## Appendix: Mean uphill adatom current on a mound flank

### 1. Model and conventions

The flank of a mound is described as a long train of parallel, straight steps separated by terraces of equal width $w$. The $x$ axis is perpendicular to the steps and points uphill. One terrace occupies $0<x<w$. Its descending edge is at $x=0$, where the surface drops to the next lower terrace, and the ascending step that bounds the next higher terrace is at $x=w$. Positive currents run uphill.

The premises are these.

- Atoms land uniformly at a rate $F$ per unit area and diffuse with a single coefficient $D$ perpendicular to the steps.
- Adatoms neither desorb nor form islands, and atoms do not detach from steps.
- The adatom density $n(x)$ per unit area is steady, and the motion of the steps is neglected while it is calculated.
- Attachment at the ascending step is perfect, so $n(w)=0$.
- Adatoms cross the descending edge at a rate $k\,n(0)$ per unit step length and are incorporated there at once. The barrier length is $l=D/k$. The value $l=0$ denotes a descending edge that absorbs as perfectly as the ascending step.

The local current is $j(x)=-D\,\mathrm{d}n/\mathrm{d}x$, a number of adatoms per unit step length and time. The current of the flank, $J$, is the net uphill displacement of adatoms per unit area and time. Since all terraces are equivalent, it is the average of $j$ over one of them:

$$J=\frac{1}{w}\int_0^w j(x)\,\mathrm{d}x .$$

### 2. A wrong attempt

**The following attempt is wrong, and so is its answer.** Its lines are numbered so that the fault can be located.

**Line 1.** In the steady state, deposition balances diffusion:

$$D\,\frac{\mathrm{d}^2n}{\mathrm{d}x^2}+F=0 .$$

**Line 2.** At the descending edge the downhill current $D\,n'(0)$ equals the crossing rate $k\,n(0)$. The boundary conditions are therefore

$$n'(0)=\frac{n(0)}{l},\qquad n(w)=0 .$$

**Line 3.** The general solution is $n=-Fx^2/(2D)+Ax+B$. The first condition gives $B=Al$, and the second gives $A=Fw^2/[2D(w+l)]$. Hence

$$n(x)=\frac{F}{2D}\left[\frac{w^2(x+l)}{w+l}-x^2\right].$$

**Line 4.** Differentiation gives the local current

$$j(x)=F\left[x-\frac{w^2}{2(w+l)}\right].$$

**Line 5.** Uphill transport ends at the ascending step, so the current of the flank is the flux that arrives there:

$$J_{\text{wrong}}=j(w)=\frac{Fw\,(w+2l)}{2(w+l)} .$$

### 3. The symptom

Remove the barrier by letting $l\to0$. Both ends of the terrace then absorb perfectly, and the problem is unchanged by the reflection $x\to w-x$. Under this reflection an uphill displacement becomes a downhill one of equal length, so the net displacement must vanish. The attempt gives instead

$$J_{\text{wrong}}\to\frac{Fw}{2}\qquad(l\to0).$$

It predicts an uphill current where nothing distinguishes uphill from downhill.

A bound exposes the same fault at finite $l$. An atom that lands at $x$ ends its path at one of the two steps, so its uphill displacement is at most $w-x$. Averaged over uniform landing sites, this maximum is $w/2$. With $F$ landings per unit area and time, the current must satisfy $J\le Fw/2$. The wrong answer can be written as

$$J_{\text{wrong}}=\frac{Fw}{2}\left(1+\frac{l}{w+l}\right),$$

which exceeds the bound for every $l>0$.

### 4. The faulty line

Lines 1 to 4 are correct. The fault is in line 5, which replaces the average of $j$ by its value at one end of the terrace.

The two differ because $j$ is not uniform. Deposition adds adatoms all along the terrace, so $\mathrm{d}j/\mathrm{d}x=F$, and the current changes by $Fw$ from one end to the other. At the descending edge it is

$$j(0)=-\frac{Fw^2}{2(w+l)},$$

which is a downhill current. Choosing this end instead of the other would have reversed the sign of the answer.

The flux $j(w)$ does have a meaning: it is the supply of atoms that a step receives from the terrace below it. The same step receives $-j(0)$ from the terrace above. The sum is $j(w)-j(0)=Fw$, whatever the value of $l$. This sum gives the growth of the step, whereas $J$ measures the imbalance of the displacements.

### 5. The mended derivation

With line 4 retained, line 5 is replaced by the average that defines $J$:

$$J=\frac{F}{w}\int_0^w\left[x-\frac{w^2}{2(w+l)}\right]\mathrm{d}x
=F\left[\frac{w}{2}-\frac{w^2}{2(w+l)}\right].$$

Over the common denominator, the numerator is $w(w+l)-w^2=wl$, so

$$\boxed{J=\frac{F\,w\,l}{2(w+l)}}$$

Because $j$ is linear in $x$, this is also the mean of the two end values, $J=[j(0)+j(w)]/2$.

The limits now agree with section 3. For $l\to0$ the current vanishes, as the reflection requires. For $l\to\infty$ at fixed $w$ it tends to $Fw/2$, which is the upper bound: every atom then ends at the ascending step. For a weak barrier, $l\ll w$, the form

$$J=\frac{Fl}{2}\,\frac{w}{w+l}$$

shows that $J$ approaches $Fl/2$, which does not depend on the terrace width.

**Check by counting displacements.** The result also follows without the density. Let $p(x)$ be the probability that an atom landing at $x$ ends at the ascending step. For diffusion without drift, $p''=0$. The conditions are $p(w)=1$ at the perfect sink and $p'(0)=p(0)/l$ at the partially absorbing edge. They give

$$p(x)=\frac{x+l}{w+l}.$$

The atom moves by $w-x$ with probability $p$ and by $-x$ with probability $1-p$. Its mean displacement is therefore $w\,p(x)-x$. Averaging over uniform landing sites and multiplying by $F$ gives

$$J=F\left[\frac{w(w/2+l)}{w+l}-\frac{w}{2}\right]=\frac{Fwl}{2(w+l)},$$

in agreement with the average of the local current.

### 6. Size of the error on a model Ge(001) flank

Subtracting the correct current from the wrong one gives

$$J_{\text{wrong}}-J=\frac{Fw}{2},\qquad
\frac{J_{\text{wrong}}}{J}=2+\frac{w}{l}.$$

The absolute error is independent of the barrier. The ratio grows without limit as the barrier weakens, so a weak-barrier flank is where the slip does the most relative damage.

Consider a model flank of a Ge(001) mound on which all steps and terraces are equivalent. The deposition flux is set to $F=$ 0.05 nm$^{-2}$ s$^{-1}$ and the terrace width to $w=$ 10 nm. The barrier length is assumed to be $l=$ 1 nm, so that $l/w=$ 0.100. The currents below belong to this model and are not measured properties of germanium.

| Quantity | Value (nm$^{-1}$ s$^{-1}$) |
|---|---:|
| Current at the descending edge, $j(0)$ | −0.227 |
| Current at the ascending step, $j(w)=J_{\text{wrong}}$ | 0.273 |
| Terrace average, $J$ | 0.0227 |
| Error, $J_{\text{wrong}}-J$ | 0.250 |

The wrong answer is too large by a factor of 12. The two end currents nearly cancel in the average, and the slip keeps one of them whole.

How do the correct and the wrong current depend on the barrier length $l$? Both are plotted for fixed $F=$ 0.05 nm$^{-2}$ s$^{-1}$ and $w=$ 10 nm, together with the upper bound $Fw/2$. The correct current rises from zero and stays below the bound, whereas the wrong one starts at the bound and exceeds it for every $l>0$.

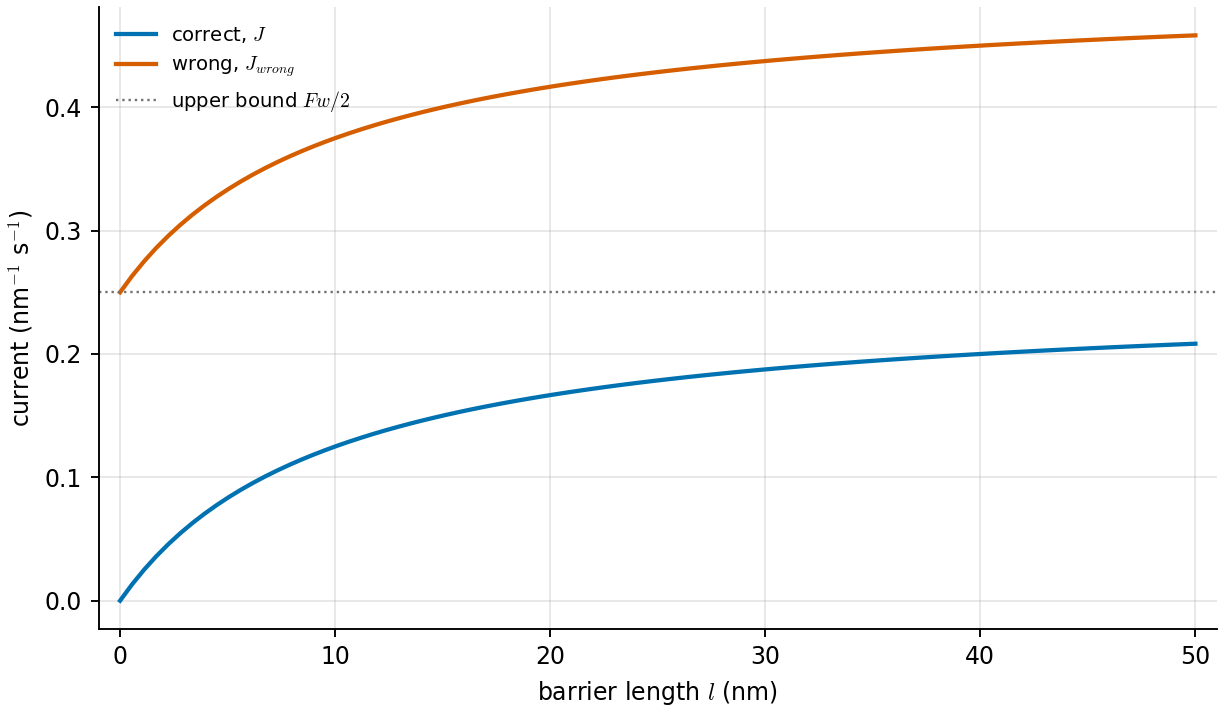

The slip also distorts the dependence on slope. At fixed step height, a wider terrace means a gentler flank. With $F$ and $l$ unchanged, two wider terraces give the following currents:

| $w$ (nm) | $J$ (nm$^{-1}$ s$^{-1}$) | $J_{\text{wrong}}$ (nm$^{-1}$ s$^{-1}$) | $J_{\text{wrong}}/J$ |
|---:|---:|---:|---:|
| 10 | 0.0227 | 0.273 | 12 |
| 20 | 0.0238 | 0.524 | 22 |
| 40 | 0.0244 | 1.02 | 42 |

From the first row to the last, the correct current changes by a factor of 1.07, and the wrong one by a factor of 3.76. The correct values approach the weak-barrier limit $Fl/2=$ 0.0250 nm$^{-1}$ s$^{-1}$ from below.

Finally, suppose that the correct current $J$ is known and the wrong formula is used to infer the barrier length. Solving $J=Fw(w+2l')/[2(w+l')]$ for the inferred length $l'$ gives

$$l'=-\frac{w^2}{2w+l}.$$

For the first flank this is −4.76 nm. A negative barrier length contradicts the definition $l=D/k$ with positive $D$ and $k$, so the slip reveals itself in this inverse use as well.